\section{Contact modulus and hardness of a TiN-coated silicon wafer}

\subsection{Conventions and readings}

A TiN film of thickness 200 nm on silicon is indented by a diamond cone. Depths are measured from the original surface and are positive into the specimen. The plane-strain modulus of an isotropic body is
\begin{equation}
M=\frac{E}{1-\nu^{2}},
\label{eq:planestrain}
\end{equation}
with Young's modulus $E$ and Poisson's ratio $\nu$. The subscripts $s$ and $i$ denote specimen and indenter.

The film and the silicon beneath it are replaced together by one homogeneous half-space of modulus $M_s$. Thus $M_s$ is an effective modulus of the coated wafer for this contact, and no separate modulus of the film is claimed. The elastic displacement of the indenter is also calculated as that of a half-space. The contact is frictionless, slopes are small, and unloading is elastic.

The instrument records the load $P$ and a displacement $h_m$, with $h_m=0$ at first touch. The readings are made up for this exercise. At the maximum load of 0.45 mN the displacement is 38.7 nm, and the slope at the start of unloading is $C_m=dh_m/dP$, equal to 25 nm/mN. The load frame has an assumed constant compliance $C_f$ of 2 nm/mN. The diamond has an assumed Young's modulus of 1000 GPa and an assumed Poisson's ratio of 0.1.

The contact depth $h_c$ is the height of the undeformed cone between its apex and the contact edge. The contact radius $a$ and the projected area $A$ are
\begin{equation}
A=k h_c^{2},\qquad a=\sqrt{A/\pi},
\label{eq:area}
\end{equation}
where the given tip has $k$ equal to 24.5.

The derivations use the flat-punch solution for a half-space. A load $P$ distributed over a disc of radius $x$ with pressure
\begin{equation}
p(r)=\frac{P}{2\pi x\sqrt{x^{2}-r^{2}}},\qquad r<x,
\label{eq:pressure}
\end{equation}
displaces the surface by
\begin{equation}
u(r)=\frac{P}{2Mx}\times
\begin{cases}
1, & r\le x,\\[2pt]
\dfrac{2}{\pi}\arcsin\dfrac{x}{r}, & r>x .
\end{cases}
\label{eq:flat}
\end{equation}

\subsection{A wrong attempt}

\textbf{This attempt is wrong, and so is the modulus it reaches.} It assigns the whole recorded displacement to the specimen. During unloading, with $u_s$ the displacement of the specimen surface under the contact disc, it writes
\begin{equation}
dh_m=du_s .
\qquad\text{(wrong)}
\label{eq:wrong}
\end{equation}
To first order in a load increment, all points of the contact disc move by the same amount. Equation~\eqref{eq:flat} then gives $du_s=dP/(2M_s a)$, and the attempt concludes
\begin{equation}
C_m=\frac{1}{2M_s a}.
\qquad\text{(wrong)}
\label{eq:wrongslope}
\end{equation}

For the contact depth it takes $h_m$ as the depth of the indenter and subtracts the elastic displacement at the contact edge. The gap between the indenter and the residual impression is assumed to be paraboloidal. The corresponding factor $3/4$ is correct and is derived below, but its use with uncorrected readings is not:
\begin{equation}
h_c'=h_m-\frac34\,P\,C_m .
\qquad\text{(wrong)}
\label{eq:wrongdepth}
\end{equation}

The readings give a contact depth of 30.3 nm and a contact radius $a'$ of 84.5 nm. Equation~\eqref{eq:wrongslope} then returns the wrong modulus $M'$ of 237 GPa. The hardness $H'=P/(k h_c'^{2})$ comes out as 20.1 GPa, which is wrong too.

\subsection{The symptom}

Let the specimen become rigid, $M_s\to\infty$. Equation~\eqref{eq:wrongslope} then requires $C_m=0$: the recorded displacement should not change with load. But the frame still deforms by $C_fP$, and the diamond is still pressed against a surface. Applied to the diamond, Eq.~\eqref{eq:flat} gives a compliance $1/(2M_i a)$. A rigid specimen therefore produces the slope
\begin{equation}
C_m=C_f+\frac{1}{2M_i a}>0 .
\label{eq:rigidslope}
\end{equation}

If this slope and the true contact radius are inserted into Eq.~\eqref{eq:wrongslope}, the attempt returns
\begin{equation}
M'_{\mathrm{rigid}}=\left(\frac{1}{M_i}+2aC_f\right)^{-1},
\label{eq:ceiling}
\end{equation}
a finite modulus for a rigid body. At the contact radius of the mended analysis below, this is 754 GPa. The limit shows that compliances belonging to the instrument have been charged to the specimen.

The modulus returned by the attempt stays close to the true one for compliant specimens, but levels off below $M'_{\mathrm{rigid}}$ for stiff ones. The figure shows it against $M_s$, with the true contact radius held at 83.9 nm, the frame compliance at 2 nm/mN and the diamond unchanged.

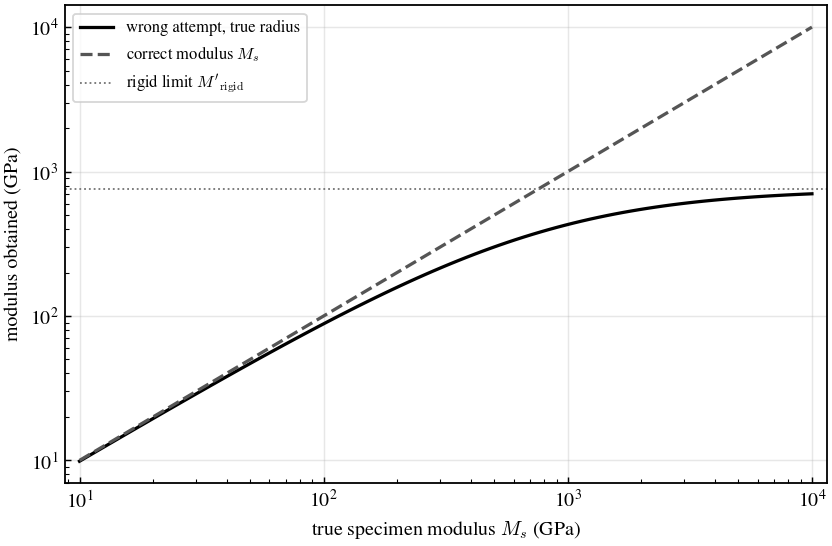

\subsection{The faulty line}

The fault is Eq.~\eqref{eq:wrong}. Specimen, indenter and frame carry the same load in series, so their displacements add:
\begin{equation}
dh_m=du_s+du_i+C_f\,dP .
\label{eq:mended}
\end{equation}
The attempt omits the last two terms. The omission of $C_f$ also enters Eq.~\eqref{eq:wrongdepth}, because neither $h_m$ nor $C_m$ has been freed from the frame.

\subsection{The mended derivation}

\paragraph{Removing the frame.}
Let $h$ be the displacement of the indenter without the frame contribution, and let $S=dP/dh$ be the contact stiffness at the start of unloading. Then
\begin{equation}
h=h_m-C_fP,\qquad \frac1S=C_m-C_f .
\label{eq:frame}
\end{equation}

\paragraph{Contact stiffness.}
The same pressure acts on both surfaces. For a load increment on a contact of radius $a$, Eq.~\eqref{eq:flat} gives
\begin{equation}
dh=du_s+du_i=\frac{dP}{2a}\left(\frac1{M_s}+\frac1{M_i}\right).
\label{eq:increment}
\end{equation}
Hence
\begin{equation}
S=2E_r a=2E_r\sqrt{\frac{A}{\pi}},\qquad
\frac1{E_r}=\frac{1-\nu_s^{2}}{E_s}+\frac{1-\nu_i^{2}}{E_i}.
\label{eq:stiffness}
\end{equation}
The profile of the punch has not entered. The result holds for a smooth axisymmetric profile whose contact disc grows continuously with load, under the stated elastic premises. For a rigid punch $1/M_i=0$, and $E_r$ reduces to $M_s$.

\paragraph{Displacement at the contact edge.}
After complete unloading, let the indenter touch the residual impression at one point. The gap around that point is taken as $f(r)=c\,r^{n}$, and $\delta$ is the approach from this position. As elastic unloading is reversible, the contact may be followed from radius $0$ to $a$. While its radius is $x<a$, an increment $d\delta$ contributes $(2/\pi)\arcsin(x/a)\,d\delta$ to the joint displacement $w(a)$ of the two surfaces at the final edge. Contact at the edge requires $w(a)=\delta(a)-f(a)$, so that
\begin{equation}
f(a)=\int_0^{a}\left[1-\frac2\pi\arcsin\frac{x}{a}\right]\frac{d\delta}{dx}\,dx .
\label{eq:gap}
\end{equation}
This is solved by $\delta(a)=\kappa_n c\,a^{n}$ with
\begin{equation}
\frac1{\kappa_n}=n\int_0^1 t^{\,n-1}\left[1-\frac2\pi\arcsin t\right]dt
=\frac{\Gamma\!\left(\frac{n+1}{2}\right)}{\sqrt\pi\,\Gamma\!\left(\frac n2+1\right)} .
\label{eq:kappa}
\end{equation}

Integration of $dP=2E_r x\,d\delta$ gives the load
\begin{equation}
P=\int_0^a 2E_r x\,\frac{d\delta}{dx}\,dx
=\frac{2n}{n+1}\,E_r\,a\,\delta(a),
\qquad
\frac PS=\frac{n}{n+1}\,\delta(a).
\label{eq:load}
\end{equation}
The edge displacement is therefore
\begin{equation}
w(a)=\epsilon\,\frac PS,\qquad
\epsilon=\frac{n+1}{n}\left(1-\frac1{\kappa_n}\right).
\label{eq:epsilon}
\end{equation}
For a conical gap, $n=1$ and $\kappa_1=\pi/2$, so $\epsilon=2(\pi-2)/\pi$, which is 0.727. For a paraboloidal gap, $n=2$ and $\kappa_2=2$, so $\epsilon=3/4$. A flat cylindrical punch has a fixed radius and $f(a)=0$. Then $w(a)=\delta=P/S$ and $\epsilon=1$.

\paragraph{Contact depth and hardness.}
Assume that the residual surface at the contact edge lies at the level of the original surface. The undeformed cone at radius $a$ lies at depth $h-h_c$, and its overlap with the residual surface is the joint displacement $w(a)$. At maximum load this gives
\begin{equation}
h_c=h_{\max}-\epsilon\,\frac{P_{\max}}{S},\qquad
H=\frac{P_{\max}}{A(h_c)} .
\label{eq:depth}
\end{equation}
The cone fixes the area function, whereas the gap between cone and impression fixes $\epsilon$. The assumed paraboloidal gap therefore gives $\epsilon=3/4$ although the indenter is a cone.

\paragraph{Mended values.}
Equation~\eqref{eq:frame} gives an indenter depth of 37.8 nm and a contact compliance $1/S$ of 23 nm/mN. The contact depth is 30.0 nm and the contact radius is 83.9 nm. Equation~\eqref{eq:stiffness} yields a reduced modulus of 259 GPa. After subtraction of the diamond term,
\begin{equation}
M_s=\left[2a\,(C_m-C_f)-\frac1{M_i}\right]^{-1}
\label{eq:final}
\end{equation}
is 349 GPa. The hardness is 20.4 GPa. These values belong to the made-up readings and the assumed instrument.

\subsection{The size of the error}

The wrong modulus is too low by 32.1 \% and the wrong hardness by 1.48 \%. The following table separates the two omissions. In each row the remaining steps are carried out as in the mended derivation.

\begin{center}
\begin{tabular}{lcc}
\hline
Compliance removed & Modulus (GPa) & Shortfall (\%)\\
\hline
None & 237 & 32.1\\
Diamond alone & 309 & 11.3\\
Frame alone & 259 & 25.7\\
Diamond and frame & 349 & 0\\
\hline
\end{tabular}
\end{center}

For these inputs, omitting the diamond does more damage to the modulus than omitting the frame. To see how the errors combine, subtract Eq.~\eqref{eq:depth} from Eq.~\eqref{eq:wrongdepth}. The result is
\begin{equation}
h_c'-h_c=(1-\epsilon)\,C_fP .
\label{eq:deptherror}
\end{equation}
The frame thus makes the contact appear deeper and wider. With $1/M'=2a'C_m$ and Eq.~\eqref{eq:final}, the error in the reciprocal modulus is
\begin{equation}
\frac1{M'}-\frac1{M_s}
=\frac1{M_i}+2aC_f+2(a'-a)C_m .
\label{eq:budget}
\end{equation}
The diamond term supplies 73.0 \% of this sum, the frame compliance in the slope 24.7 \%, and the frame-induced error in the radius 2.32 \%. All three terms are positive, so they lower the apparent modulus together.

The hardness error comes from the frame alone. Equation~\eqref{eq:depth} uses the measured contact stiffness and contains no separate value of $M_i$. Omitting the diamond therefore changes $M_s$ but leaves $h_c$ and $H$ unchanged. The ratio of the two hardnesses is
\begin{equation}
\frac{H'}{H}=\left(\frac{h_c}{h_c'}\right)^{2}<1 .
\label{eq:hardratio}
\end{equation}